# Second-order Stark shift of a linear rotor

## Problem 1. The Hamiltonian

*A rigid linear molecule in a $^1\Sigma$ state lies in a static, uniform electric field. Write its Hamiltonian in dimensionless form and find a quantum number that the field conserves.*

**Lecturer:** The molecule has a fixed moment of inertia $I$ and a fixed dipole moment $\mu\mathbf n$, where $\mathbf n$ is a unit vector along its axis and $\mu$ may have either sign. The direction of $\mathbf n$, with polar angles $\theta$ and $\phi$, describes the whole motion: the model contains no vibration, no electronic polarizability and no nuclear spin. The field has strength $\mathcal E$ and points along $z$. With the angular momentum $\mathbf J$ in units of $\hbar$,

$$H=B\mathbf J^2-\mu\mathcal E\cos\theta,\qquad B=\frac{\hbar^2}{2I}.$$

Here $B$ is an energy. At zero field the eigenstates are the spherical harmonics $|J,M\rangle$, with $J=0,1,2,\dots$ and $M=-J,\dots,J$. Their energies are $Be_J$, where $e_J=J(J+1)$.

**Student:** You want to treat the field as weak. Weak compared with what? A field is not an energy.

**Lecturer:** Divide by $B$:

$$\frac HB=\mathbf J^2-\lambda\cos\theta,\qquad \lambda=\frac{\mu\mathcal E}{B}.\tag{1}$$

The eigenvalues of $H/B$ depend on the single number $\lambda$, and a weak field means a small $|\lambda|$. Since $\cos\theta$ does not depend on $\phi$, it commutes with $J_z=-i\,\partial/\partial\phi$. So $M$ is conserved, and the Hamiltonian separates into one block for each $M$, spanned by the states with $J=|M|,|M|+1,\dots$

## Problem 2. The matrix elements

*Find the matrix of $\cos\theta$ within one block.*

**Student:** Each block has infinitely many states. That looks like infinitely many integrals.

**Lecturer:** One recurrence supplies them all. Put $m=|M|$ and $x=\cos\theta$, and fix the phases by writing the states as $N_JP_J^m(x)e^{iM\phi}$, with associated Legendre functions $P_J^m$ and

$$N_J=\sqrt{\frac{2J+1}{4\pi}\,\frac{(J-m)!}{(J+m)!}}.$$

These functions obey

$$(2J+1)\,xP_J^m=(J-m+1)P_{J+1}^m+(J+m)P_{J-1}^m,$$

with $P_{m-1}^m=0$. The coefficient of $|J+1,M\rangle$ in $\cos\theta\,|J,M\rangle$ is therefore $(J-m+1)N_J/[(2J+1)N_{J+1}]$. Its square is

$$\frac{(J-m+1)^2}{(2J+1)^2}\cdot\frac{(2J+1)(J+1+m)}{(2J+3)(J+1-m)}=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}.$$

The matrix is real and symmetric, so the coefficient of $|J-1,M\rangle$ follows on lowering $J$ by one. Hence

$$\cos\theta\,|J,M\rangle=a_{J+1}|J+1,M\rangle+a_J|J-1,M\rangle,\qquad a_J=\sqrt{\frac{J^2-M^2}{(2J-1)(2J+1)}}.\tag{2}$$

**Student:** At the bottom of a block your formula calls for a state with $J=|M|-1$, and there is no such state.

**Lecturer:** Its coefficient $a_{|M|}$ is zero, so that term drops out. The matrix is tridiagonal with zeros on the diagonal. For $M=0$ we shall need $a_1^2=1/3$, $a_2^2=4/15$ and $a_3^2=9/35$. For $|M|=1$ we shall need $a_2^2=1/5$ and $a_3^2=8/35$.

## Problem 3. The form of the expansion

*Show that nondegenerate perturbation theory applies, give a range of $\lambda$ in which its series converges, and show that the odd orders vanish.*

**Student:** I object to the first part. Level $J$ holds $2J+1$ states of equal energy, so the nondegenerate formulas should have zeros in their denominators.

**Lecturer:** Those states have different $M$ and lie in different blocks, and the field has no matrix element between blocks. Within a block each $J$ occurs once, and neighbouring values of $e_J$ differ by at least 2. We apply perturbation theory to each block separately.

**Student:** Finite terms do not make a convergent series.

**Lecturer:** For that we use the theorem of Rellich and Kato. Let a self-adjoint operator have a simple eigenvalue at a distance $d$ from the rest of its spectrum, and add $\lambda V$, with $V$ bounded and self-adjoint. The eigenvalue is then given by a power series that converges for $|\lambda|\,\|V\|<d/2$. Here $\|\cos\theta\|=1$ and $d\ge2$, so $|\lambda|<1$ is sufficient for every level.

By the min-max principle, no eigenvalue of $H/B$ moves by more than $|\lambda|$. In our range the levels of a block thus keep their order. We can label each by the $J$ from which it starts, although the field does not conserve $\mathbf J^2$.

**Student:** The molecule has a permanent dipole, and the energy of a dipole is linear in the field. I still expect a linear shift.

**Lecturer:** The first-order shift is $-\mu\mathcal E\langle J,M|\cos\theta|J,M\rangle$, which vanishes by (2). The dipole is fixed in the molecule, but its mean along $z$ is zero in each unperturbed state.

For the higher odd orders, take the inversion $\Pi$ that sends $\mathbf n$ to $-\mathbf n$. It multiplies $|J,M\rangle$ by $(-1)^J$, so it preserves each block, commutes with $\mathbf J^2$ and reverses $\cos\theta$. Therefore $\Pi H(\lambda)\Pi=H(-\lambda)$. The two Hamiltonians have the same ordered eigenvalues in each block, and every level is an even function of $\lambda$:

$$\frac{E_{JM}}{B}=e_J+c_{JM}\lambda^2+g_{JM}\lambda^4+O(\lambda^6).\tag{3}$$

Because (2) contains $M$ through $M^2$, the levels $M$ and $-M$ remain degenerate in all orders.

## Problem 4. The second-order shift

*Calculate $c_{JM}$, first for $J=0$ and then for $J\ge1$.*

**Lecturer:** The second-order formula sums the squared matrix elements to the other states of the block, each divided by the unperturbed eigenvalue of our state minus that of the other:

$$c_{JM}=\sum_{K\ne J}\frac{|\langle K,M|\cos\theta|J,M\rangle|^2}{e_J-e_K}.$$

The ground state couples to the single state $|1,0\rangle$, with $a_1^2=1/3$ and $e_0-e_1=-2$. So $c_{00}=-1/6$, and its second-order shift is

$$\Delta E_{00}=-\frac{(\mu\mathcal E)^2}{6B}.\tag{4}$$

For $J\ge1$ the denominators are $e_J-e_{J-1}=2J$ and $e_J-e_{J+1}=-2(J+1)$. This gives

$$c_{JM}=\frac{a_J^2}{2J}-\frac{a_{J+1}^2}{2(J+1)}=\frac{1}{2(2J+1)}\left[\frac{J^2-M^2}{J(2J-1)}-\frac{(J+1)^2-M^2}{(J+1)(2J+3)}\right].$$

**Student:** That is a difference of two terms of like size. I cannot even read off its sign.

**Lecturer:** Bring the bracket over the denominator $J(J+1)(2J-1)(2J+3)$. The part of the numerator without $M$ is

$$J(J+1)\,[J(2J+3)-(J+1)(2J-1)]=J(J+1)(2J+1).$$

The part with $M$ is

$$-M^2\,[(J+1)(2J+3)-J(2J-1)]=-3M^2(2J+1).$$

Both contain $2J+1$, which cancels against the prefactor. Multiplying by $B\lambda^2$ gives the second-order shift

$$\boxed{\Delta E_{JM}=\frac{(\mu\mathcal E)^2}{2B}\,\frac{J(J+1)-3M^2}{J(J+1)(2J-1)(2J+3)}},\qquad J\ge1.\tag{5}$$

**Student:** At $J=M=0$ this reads $0/0$. Does it conflict with (4)?

**Lecturer:** We divided by $2J$, so (5) was derived for $J\ge1$. If you set $M=0$ first, the downward term becomes $J/[2(4J^2-1)]$. It vanishes at $J=0$, as it should for a state with no lower neighbour. The reduced expression

$$c_{J0}=\frac{1}{2(2J-1)(2J+3)}$$

therefore holds at $J=0$ too, and there it returns $-1/6$. For the first excited level, (5) gives $c_{10}=1/10$ and $c_{1,\pm1}=-1/20$.

## Problem 5. The direction of the shifts

*Determine which states rise, find the mean shift of a level, and calculate the mean dipole moment along the field.*

**Student:** I distrust the positive sign of $c_{10}$. A field should turn the dipole towards itself and lower the energy.

**Lecturer:** In the second-order sum, a state above ours contributes a negative term and a state below a positive one. For $|1,0\rangle$ the ground state contributes $+1/6$ and $|2,0\rangle$ contributes $-1/15$, which leaves $+1/10$. The states $|1,\pm1\rangle$ lie at the bottom of their blocks, so they fall.

In general the denominator of (5) is positive. At second order a state with $J\ge1$ rises if $3M^2<J(J+1)$ and falls if $3M^2>J(J+1)$. Moreover,

$$\sum_{M=-J}^{J}M^2=\frac{J(J+1)(2J+1)}{3},$$

so the second-order shifts of any level with $J\ge1$ add up to zero. For $J=1$ this reads $1/10-2/20=0$.

**Student:** Then in a rising state the dipole must point against the field on average.

**Lecturer:** It does. The Hellmann–Feynman theorem, applied to a nondegenerate level of a block, gives

$$\mu\langle\cos\theta\rangle=-\frac{\partial E_{JM}}{\partial\mathcal E}=-2c_{JM}\frac{\mu^2\mathcal E}{B}$$

to first order in the field. This is $\mu^2\mathcal E/(3B)$ in the ground state and $-\mu^2\mathcal E/(5B)$ in the state $J=1$, $M=0$.

**Student:** Now you have lost a factor of two. Your ground-state dipole times $-\mathcal E$ is $-B\lambda^2/3$, twice the shift (4).

**Lecturer:** That product is the potential energy, and the rotational energy changes as well. To first order the ground state acquires a component $|1,0\rangle$ of amplitude $\lambda a_1/2$, hence of weight $\lambda^2/12$. That component has rotational energy $2B$, so the mean rotational energy rises by $B\lambda^2/6$. The sum is $-B\lambda^2/3+B\lambda^2/6=-B\lambda^2/6$, in agreement with (4).

## Problem 6. The lowest line

*Find the second-order shifts of the line $J=1\leftarrow0$ and express the dipole moment through them.*

**Lecturer:** At zero field the line lies at $\nu_0=2B/h$. Let a weak oscillating field drive electric dipole transitions, with an amplitude proportional to the matrix element of $\mathbf n$ along its polarization. For polarization along $z$ the operator is $\cos\theta$, which conserves $M$ and takes $|0,0\rangle$ to a multiple of $|1,0\rangle$. For polarization along $x$ it is $\sin\theta\cos\phi$, which takes $|0,0\rangle$ to a combination of $|1,1\rangle$ and $|1,-1\rangle$. We call these the parallel and perpendicular components.

Subtracting the shift of the lower level from that of the upper gives

$$h\,\Delta\nu_\parallel=\left(\frac1{10}+\frac16\right)\frac{(\mu\mathcal E)^2}{B}=\frac{4}{15}\frac{(\mu\mathcal E)^2}{B},\tag{6}$$

$$h\,\Delta\nu_\perp=\left(-\frac1{20}+\frac16\right)\frac{(\mu\mathcal E)^2}{B}=\frac{7}{60}\frac{(\mu\mathcal E)^2}{B}.\tag{7}$$

**Student:** The upper level of the perpendicular component falls, yet you say its frequency rises.

**Lecturer:** The ground level falls further. Both components move to higher frequency, and they separate by $3(\mu\mathcal E)^2/(20hB)$. Now insert $B=h\nu_0/2$ into (6) and solve for the dipole moment. To this order,

$$|\mu|=\frac{h}{\mathcal E}\sqrt{\frac{15\,\nu_0\,\Delta\nu_\parallel}{8}}.\tag{8}$$

Two frequencies and the field strength determine $|\mu|$.

**Student:** I want the sign too. Can I get it by reversing the field?

**Lecturer:** Reversing the field changes $\lambda$ to $-\lambda$, and so does reversing $\mu$. By Problem 3 neither operation changes any level, so the line positions do not contain the sign.

**Student:** But any positive shift fits (8) with some $|\mu|$. What could show that the formula is being misused?

**Lecturer:** Equations (6) and (7) make two predictions that contain no adjustable quantity. The ratio $\Delta\nu_\parallel/\Delta\nu_\perp$ is $16/7$, and each shift is proportional to $\mathcal E^2$. By the second, (8) must return the same value at each field for as long as second order suffices.

## Problem 7. The next term

*Calculate $g_{JM}$ for $J=0$ and $J=1$, and find the relative correction to (6).*

**Student:** “As long as second order suffices” is no criterion. Convergence for $|\lambda|<1$ does not tell me the error made by stopping after one term.

**Lecturer:** Then we calculate the next one. Write an eigenvector of (1) as $\sum_K\psi_K|K,M\rangle$, with eigenvalue $w=E_{JM}/B$. By (2),

$$(w-e_K)\,\psi_K=-\lambda\,(a_K\psi_{K-1}+a_{K+1}\psi_{K+1}).$$

Take $\lambda$ small and nonzero. For $K>J$ the ratios $r_K=\psi_K/\psi_{K-1}$ are of order $\lambda$ and satisfy

$$r_K=\frac{-\lambda a_K}{w-e_K+\lambda a_{K+1}r_{K+1}}.$$

For $K<J$ the ratios $\psi_K/\psi_{K+1}$ obey the corresponding relation running downwards. Divide the equation with $K=J$ by $\psi_J$ and substitute each relation twice:

$$w-e_J=\frac{\lambda^2a_{J+1}^2}{w-e_{J+1}-\dfrac{\lambda^2a_{J+2}^2}{w-e_{J+2}}}+\frac{\lambda^2a_J^2}{w-e_{J-1}-\dfrac{\lambda^2a_{J-1}^2}{w-e_{J-2}}}+O(\lambda^6).$$

A fraction that refers to a state below the bottom of the block is omitted.

**Student:** The unknown $w$ stands on both sides, so you have solved nothing yet.

**Lecturer:** On the right it is multiplied by $\lambda^2$, so there it suffices to put $w=e_J+c_{JM}\lambda^2$. Define $D_k=e_J-e_{J+k}$. The first main denominator becomes $D_1+\lambda^2(c_{JM}-a_{J+2}^2/D_2)$ up to terms in $\lambda^4$, and the second has the same form. On expanding the reciprocals, the terms in $\lambda^2$ reproduce Problem 4, and those in $\lambda^4$ give

$$g_{JM}=-\frac{a_{J+1}^2}{D_1^2}\left(c_{JM}-\frac{a_{J+2}^2}{D_2}\right)-\frac{a_J^2}{D_{-1}^2}\left(c_{JM}-\frac{a_{J-1}^2}{D_{-2}}\right).$$

For $J=0$ we have $D_1=-2$ and $D_2=-6$. For $J=1$ we have $D_1=-4$, $D_2=-10$ and $D_{-1}=2$. With the matrix elements of Problem 2,

$$g_{00}=-\frac1{12}\left(-\frac16+\frac2{45}\right)=\frac{11}{1080},$$

$$g_{10}=-\frac1{60}\left(\frac1{10}+\frac9{350}\right)-\frac1{12}\cdot\frac1{10}=-\frac{73}{7000},$$

$$g_{1,\pm1}=-\frac1{80}\left(-\frac1{20}+\frac4{175}\right)=\frac{19}{56000}.$$

The parallel component therefore shifts by

$$h\,\Delta\nu_\parallel=\frac4{15}B\lambda^2\left[1-\kappa\lambda^2+O(\lambda^4)\right],\qquad\kappa=\frac{15}{4}(g_{00}-g_{10})=\frac{487}{6300}.\tag{9}$$

Here is your criterion: the fourth-order term reduces the shift by the fraction $\kappa\lambda^2$, with $\kappa$ equal to 0.0773. That fraction reaches one percent at $|\lambda|$ = 0.360.

## Problem 8. A model of ground-state KRb

*Model ground-state KRb as a rigid $^1\Sigma$ rotor with an assumed dipole moment of 0.57 D (debye) and an assumed rotational constant $B/h$ of 1.1 GHz. Find the shifts of the lowest line at 1, 2 and 3 kV/cm, and test the second-order result.*

**Lecturer:** All the numbers that follow belong to this model. The unshifted line lies at 2.2 GHz. The parameter $\lambda$ reaches 1 at the field $B/\mu$, which is 3.83 kV/cm, so all three fields lie within the range of Problem 3.

At 2 kV/cm, $\mu\mathcal E/h$ is 574 MHz and $\lambda$ is 0.522. By (4) the ground level falls by 49.9 MHz, in frequency units. By (5) the level $J=1$, $M=0$ rises by 29.9 MHz, and the pair $J=1$, $M=\pm1$ falls by 15.0 MHz. The parallel component thus moves up by 79.8 MHz and the perpendicular component by 34.9 MHz.

**Student:** At the highest field $\lambda$ is 0.783, which I would not call small. I want a check that does not use the series.

**Lecturer:** Diagonalize the blocks numerically. The matrix of (1) has diagonal entries $J(J+1)$ and entries $-\lambda a_{J+1}$ between $J$ and $J+1$. We keep the states up to $J=10$. Raising that cutoff to $J=20$ changes the parallel shift at the highest field by less than one part in a million. The shifts of the parallel component, in MHz, are:

| Field (kV/cm) | $\lambda$ | Second order, (6) | Through fourth order, (9) | Diagonalization |
|---|---|---|---|---|
| 1 | 0.261 | 19.96 | 19.86 | 19.86 |
| 2 | 0.522 | 79.84 | 78.16 | 78.22 |
| 3 | 0.783 | 179.64 | 171.14 | 171.77 |

**Student:** The second-order value is too high in every row.

**Lecturer:** It exceeds the diagonalization by 0.52, 2.1 and 4.6 percent. Equation (9) accounts for the sign and the size of this excess, since $\kappa\lambda^2$ is 0.53, 2.1 and 4.7 percent. With the fourth-order term included, the discrepancy at the highest field drops to 0.37 percent. For this model the one-percent criterion of Problem 7 corresponds to 1.38 kV/cm.

For the perpendicular component at 3 kV/cm, (7) gives 78.6 MHz and the diagonalization gives 74.8 MHz.

The diagonalized shifts of both components bend below the second-order parabolas (6) and (7) as the field grows. The plot shows this for our model, with $|\mu|$ = 0.57 D and $B/h$ = 1.1 GHz, and continues past 3.83 kV/cm, where $\lambda$ reaches 1. For the parallel component, the fourth-order result (9) follows the diagonalization much further, and falls slightly below it at the highest fields.

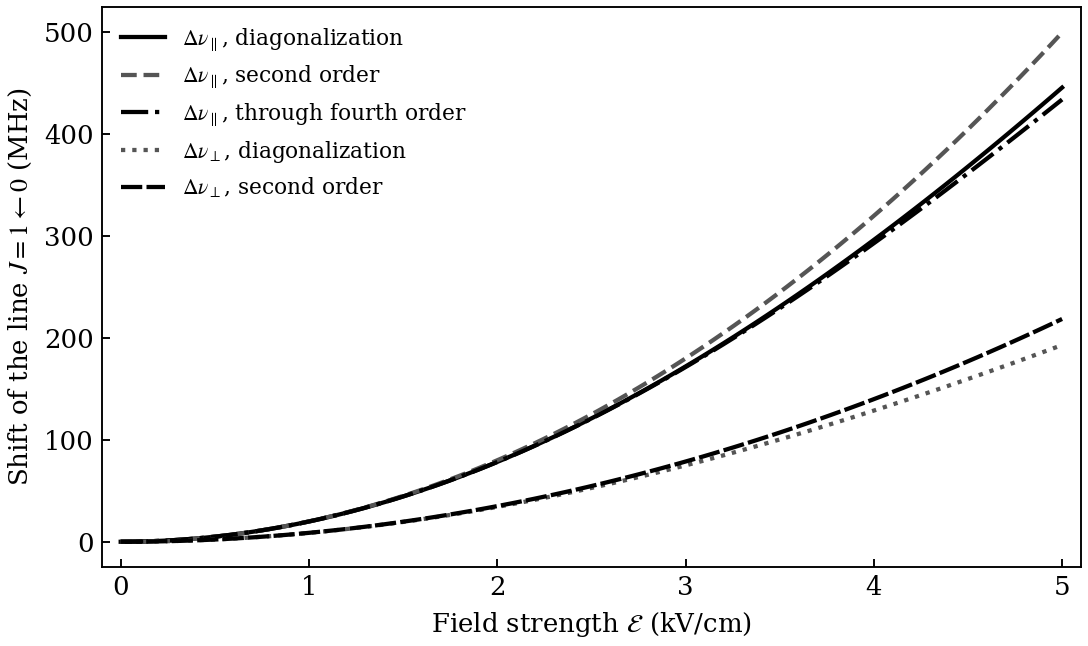

## Problem 9. Recovering the dipole moment

*Treat the diagonalized shifts of the KRb model as readings, and recover $|\mu|$ from them.*

**Student:** I put them into (8) and get 0.5685 D, 0.5642 D and 0.5574 D. Three fields give three dipole moments, and each is below the value we started with.

**Lecturer:** That drift is the failure of the $\mathcal E^2$ test of Problem 6, and (9) tells you how to correct it. Call the output of (8) the apparent moment $\mu_{\rm app}$. Substituting (9) into (8) gives

$$\mu_{\rm app}^2=\mu^2\left[1-\kappa\left(\frac{\mu\mathcal E}{B}\right)^2+O(\lambda^4)\right].$$

To this order $\mu_{\rm app}^2$ is a linear function of $\mathcal E^2$, with intercept $\mu^2$.

**Student:** But the correction contains the very $\mu$ that I am trying to find.

**Lecturer:** Two fields eliminate it. Let $\mu_1$ and $\mu_2$ be the apparent moments at $\mathcal E_1$ and $\mathcal E_2$. In the combination

$$\mu^2\approx\frac{\mathcal E_2^2\,\mu_1^2-\mathcal E_1^2\,\mu_2^2}{\mathcal E_2^2-\mathcal E_1^2}$$

the terms in $\kappa$ cancel, and the remaining relative error is of fourth order in the fields. The readings at 1 and 2 kV/cm give $|\mu|$ = 0.56995 D. This differs from the model's assumed 0.57 D by 0.009 percent, against 0.26 percent for the reading at 1 kV/cm taken by itself.